# Where a closed ring hides its missing neighbours

Hard rods of unit length slide along a line without overlapping, filling half of it, so their density is $\rho=0.5$ per rod length. The pair distribution $g(r)$ compares the density of other rods at distance $r$ from a chosen rod with this average; on a closed ring of $N=20$ rods it is called $g_N$. The curves, exact for this model in equilibrium, count the chosen rod as 1 and add the surplus or deficit of others within a distance $R$ on either side.

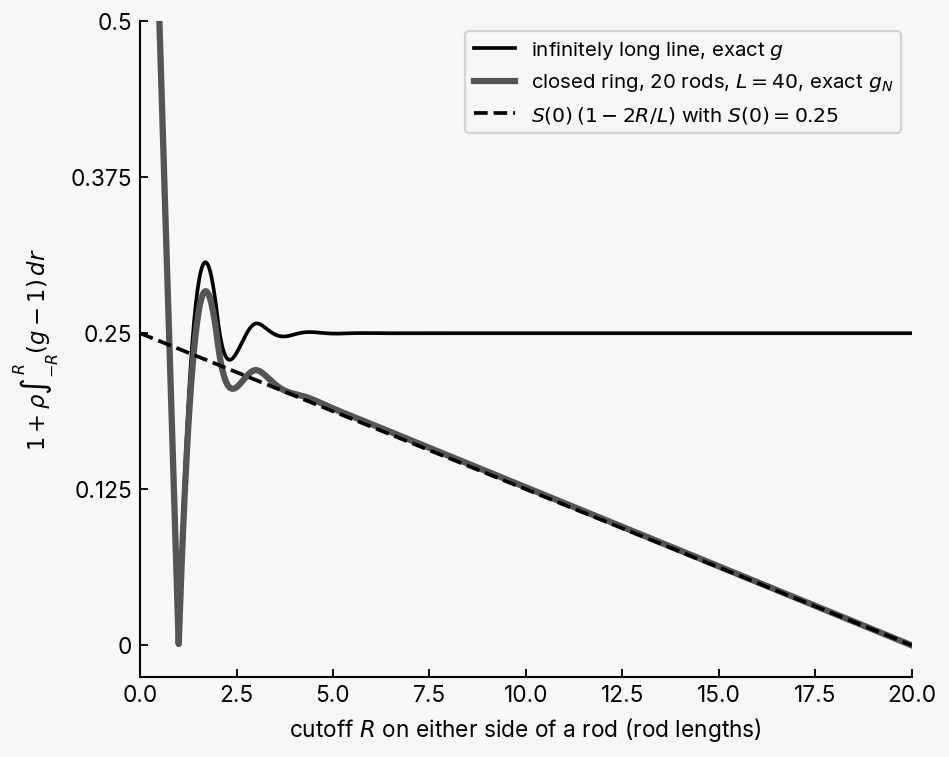

**Question.** Follow the thick grey curve from $R=7.5$ to its right-hand end. What does it say about $g_N$ at these distances?

**A.** It equals 1, since distant rods are uncorrelated.

**B.** It lies below 1 by a constant amount, a little over 1%.

**C.** It lies below 1 by a constant 5%, one rod in twenty.

**D.** It sinks further below 1 as the distance grows.

**Answer: B.**

Widening the cutoff by $dR$ adds a strip on each side, so the slope of the curve is $2\rho(g_N-1)$. With $\rho=0.5$ this is simply $g_N-1$. Between $R=10$ and $R=20$ the grey curve falls by about 0.125, giving

$$g_N-1\approx-\frac{0.125}{10}=-0.0125.$$

Now read the height at which the thin black curve settles and divide it by 20. You get the same size of shift. That height is $S(0)$, the long-wavelength limit of the structure factor, and the shift is $-S(0)/N$ to leading order in $1/N$.

The end of the grey curve shows why. At $R=20$ the two strips have covered the whole ring, and the count must come out as zero: 20 rods found, 20 expected. Short-range structure alone would leave the count at the black plateau. The remainder is removed by a tiny deficit spread around the ring.

**Why the others fail**

- **A** would make the slope zero. The grey curve would run level, as the black one does for the infinite line.
- **C** is right for 20 independent points on a ring, where the chosen point's absence from the others is spread evenly. Here it would make the curve drop by 0.5 between $R=10$ and $R=20$, four times the drop drawn. The rods have already made up most of the deficit close by, where they keep each other out.
- **D** would make the curve bend downwards, ever steeper. The grey curve keeps to the straight dashed line, so the deficit per unit length stays the same.